APPENDIX: RECIPROCAL ADDITION OF SUBTHRESHOLD LEAKAGES IN A SPLIT-GATE CHANNEL

1. Statement

A split-gate cell has two channel segments in series between source and drain: a select segment under the select gate and a storage segment under the floating gate. Let I be the leakage of the whole channel at drain bias V_D. Let I_s and I_f be the currents that the select segment and the storage segment would carry alone, each with the full bias V_D across it. If both segments are subthreshold, then

1/I = 1/I_s + 1/I_f.   (1)

An over-erased storage segment can be conducting at zero gate bias, which takes it outside the premises of (1). Section 6 treats it separately and shows that I then lies between I_s and a lower bound set by the small-bias resistance of the storage segment.

2. Premises and conventions

The channel is n-type on a p-type body, and the body is tied to the source. The coordinate x runs along the channel from source to drain, z runs into the depth, and W is the channel width. The elementary charge is q > 0, and U = kT/q is the thermal voltage at the uniform temperature T. The current I is counted positive when conventional current flows from drain to source, and V_D > 0.

(a) Electrons obey drift-diffusion with the Einstein relation D = μU. The mobility μ may depend on x and z, but not on V, on the field or on the gate potentials.

(b) Electrons are nondegenerate. With ψ the electrostatic potential measured from a reference point in the neutral body, and n₀ the equilibrium electron density at that point,

n = n₀ exp[(ψ − V)/U].   (2)

This defines V, the electron quasi-Fermi potential. It is zero at the source and V_D at the drain.

(c) V depends on x alone, so that current flows along the channel. The state is steady, and there is no generation, recombination or current through the insulators. The same I therefore crosses every section of the channel.

(d) At each x, ψ follows from a one-dimensional Poisson equation in z, with fixed potentials at the gate above and in the neutral body below. Each gate potential, including that of the floating gate, is the same in the complete cell as in the segment taken alone.

(e) A segment is called subthreshold when the electron charge can be dropped from its Poisson equation. Its ψ(x,z) then does not depend on V.

(f) The junction between the segments has no resistance, so V has the same value V_m on both of its sides.

3. The current as a gradient of V

The electron current density along x is the sum of drift and diffusion:

J = −qμn ∂ψ/∂x + qμU ∂n/∂x.

Differentiating (2) gives

∂n/∂x = (n/U)(∂ψ/∂x − dV/dx).

On insertion the two terms in ∂ψ/∂x cancel, which leaves

J = −qμn dV/dx.   (3)

The positive current I is −J integrated over the cross-section. Since V does not depend on z,

I = g(x,V) dV/dx,   g(x,V) = qW ∫ μn dz.   (4)

Here g is the local channel conductance multiplied by length. It is positive, so V rises steadily from source to drain and I > 0.

In a subthreshold segment ψ is independent of V. The factor exp(−V/U) in (2) then comes out of the integral over z:

g(x,V) = G(x) exp(−V/U),   G(x) = qW ∫ μn₀ exp(ψ/U) dz.   (5)

The function G(x) contains the gate potential, the doping and the mobility at x, but neither V nor V_D.

4. Integration along the channel

Combining (4) and (5) and separating the variables gives, in every subthreshold part of the channel,

exp(−V/U) dV = I dx/G(x).   (6)

First take one segment alone, with its ends at V = 0 and V = V_D. The left side integrates to

∫₀^{V_D} exp(−V/U) dV = U[1 − exp(−V_D/U)] ≡ A.   (7)

The right side integrates to I times a property of the segment. For the select and storage segments define

R_s = ∫_s dx/G(x),   R_f = ∫_f dx/G(x).   (8)

Both have the unit of resistance. The currents of the segments alone are therefore

I_s = A/R_s,   I_f = A/R_f.   (9)

Now take the complete cell. By premise (c) the same I stands in (6) in both segments. By premises (d) and (e) each segment has the same G(x) as when it is alone. By premise (f) the integral over V continues from one segment into the other without a gap. Integrating (6) from source to drain gives

A = I(R_s + R_f).   (10)

Dividing (10) by AI yields 1/I = R_s/A + R_f/A, and by (9) this is 1/I = 1/I_s + 1/I_f, which is (1). The order of the segments does not enter, because the sum in (10) is the same for both orders.

Solved for the current, the result reads

I = I_s I_f/(I_s + I_f).   (11)

Hence I is smaller than either segment current. Since the larger of the two reciprocals is at least half of their sum, I is also at least half of the smaller segment current. For a programmed cell with I_f much smaller than I_s, (11) gives I close to I_f. The fraction by which I falls short of I_f is

(I_f − I)/I_f = I_f/(I_s + I_f).   (12)

5. The potential at the junction

The segment currents in (1) belong to the full bias V_D, although neither segment has this full bias across it in the cell. The potential V_m shows how the two descriptions agree.

Let the index 1 denote the segment next to the source and 2 the segment next to the drain. Write w = exp(−V/U), with w_m at the junction and w_D at the drain. Integrating (6) over each segment gives

U(1 − w_m) = I R₁,   U(w_m − w_D) = I R₂.

With R₁ = A/I₁, R₂ = A/I₂ and A = U(1 − w_D), these become

I = I₁(1 − w_m)/(1 − w_D),   I = I₂(w_m − w_D)/(1 − w_D).   (13)

Equating the two expressions and solving for w_m gives

w_m = (I₁ + I₂w_D)/(I₁ + I₂),   V_m = −U ln w_m.   (14)

Putting w_m back into either part of (13) returns I = I₁I₂/(I₁ + I₂), in agreement with (11).

Equation (13) also shows why each segment carries less than it would alone. The segment next to the source has a drain end at V_m, below V_D. The segment next to the drain has a source end at V_m, above zero, and this lowers the electron density there by the factor w_m. The quantity that divides between the segments in proportion to R₁ and R₂ is the drop in w, not the drop in V.

6. The over-erased storage segment

Let the select segment remain subthreshold, and let the storage segment have any floating-gate potential. Electron charge now enters its Poisson equation, so (5) no longer holds there. Equation (4) still does. A bound on g(x,V) takes the place of (5):

g(x,V) ≥ g(x,0) exp(−V/U)   for V ≥ 0.   (15)

To prove it, fix x and the gate potential, and compare the solutions ψ₁(z) and ψ₂(z) of the Poisson equation for two values V₁ < V₂. Let δ = ψ₂ − ψ₁. It vanishes at the gate and at the lower boundary in the body. Fixed charges are the same in both solutions and cancel in the difference. The holes are in equilibrium with the body, so their density p is proportional to exp(−ψ/U). In the semiconductor, with permittivity ε,

ε d²δ/dz² = q[n(ψ₂,V₂) − n(ψ₁,V₁) − p(ψ₂) + p(ψ₁)].   (16)

Suppose δ were negative somewhere. It would then have a negative minimum, and there are three places to consider.

Inside the semiconductor, δ < 0 means ψ₂ < ψ₁. With V₂ > V₁ this makes n smaller and p larger in the second solution. The right side of (16) is then negative, whereas a minimum requires d²δ/dz² ≥ 0.

Inside the insulator, the product of permittivity and dδ/dz is constant. A minimum there would make this constant zero, so δ would keep its value up to the gate, where it vanishes. This contradicts δ < 0.

At the interface, a minimum requires dδ/dz ≤ 0 on the insulator side and dδ/dz ≥ 0 on the semiconductor side. The product of permittivity and dδ/dz is continuous there, so both slopes vanish, and the previous contradiction returns.

Hence δ ≥ 0: at fixed gate potential, ψ does not fall when V rises. By (2), n exp(V/U) = n₀ exp(ψ/U) does not fall either. Multiplying by qWμ and integrating over z shows that g(x,V) exp(V/U) is at least g(x,0), which is (15).

The integral (7) over the complete channel can now be split into its two parts. The select segment contributes I R_s, as before. In the storage segment, (4) and (15) give

exp(−V/U) dV = I exp(−V/U) dx/g(x,V) ≤ I dx/g(x,0).

Define R₀ = ∫_f dx/g(x,0). By (4), this is the resistance of the storage segment alone in the limit of small drain bias. The contribution of the storage segment to A is positive and at most I R₀, so that

I R_s ≤ A ≤ I(R_s + R₀).

With I_s = A/R_s this becomes

I_s R_s/(R_s + R₀) ≤ I ≤ I_s.   (17)

The fraction by which I falls short of I_s is therefore at most R₀/(R_s + R₀). An over-erased storage segment with R₀ much smaller than R_s leaves I close to I_s, and the select segment sets the leakage. If the storage segment is subthreshold, g(x,0) = G(x) and R₀ = R_f, and the lower bound in (17) coincides with (11).

7. Numerical illustration: a programmed cell

Consider a model cell at T = 300 K and V_D = 1 V. Its programmed storage segment alone leaks I_f = 1 fA. The select segment alone is assumed to leak I_s = 4 fA at the same bias. The storage segment is placed next to the source.

The thermal voltage is U = 25.9 mV. Equation (9) gives R_f = 2.59 × 10¹³ Ω and R_s = 6.46 × 10¹² Ω. The leakage of the complete cell follows from (11):

I = (4 fA × 1 fA)/(4 fA + 1 fA) = 0.800 fA.

This is 20 % below the leakage of the storage segment alone, in accordance with (12).

Which segment sets the leakage of the complete cell as I_f varies? The plot shows I from (11) against I_f, with I_s held at 4 fA and both segments subthreshold, together with the smaller of the two segment currents. I follows I_f when I_f is much smaller than I_s and levels off at I_s when I_f is much larger; between these limits it falls below the smaller current, by at most a factor of 2, reached at I_f = I_s.

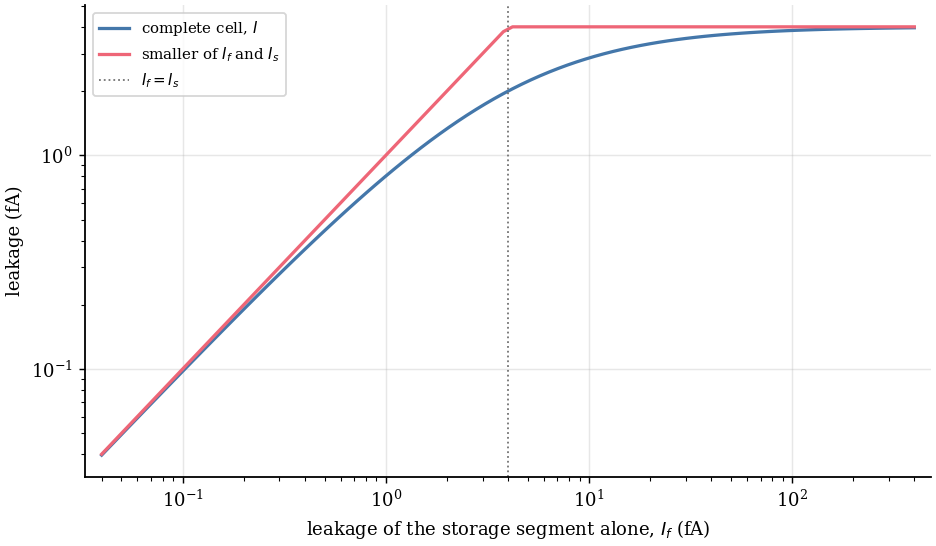

Equation (14), with I₁ = I_f and I₂ = I_s, gives w_m = 0.200 and V_m = 41.6 mV. The first part of (13) then gives 0.800 fA through the storage segment, and the second gives 0.800 fA through the select segment. Both equal I, as continuity requires.

For contrast, let the same cell be over-erased, with an assumed small-bias resistance R₀ = 10⁶ Ω of the storage segment and an unchanged select segment. By (17), the leakage then falls short of I_s = 4 fA by a fraction of at most 1.55 × 10⁻⁷. In this model cell the storage segment sets most of the limit on leakage when programmed, and the select segment sets it when the storage segment is over-erased.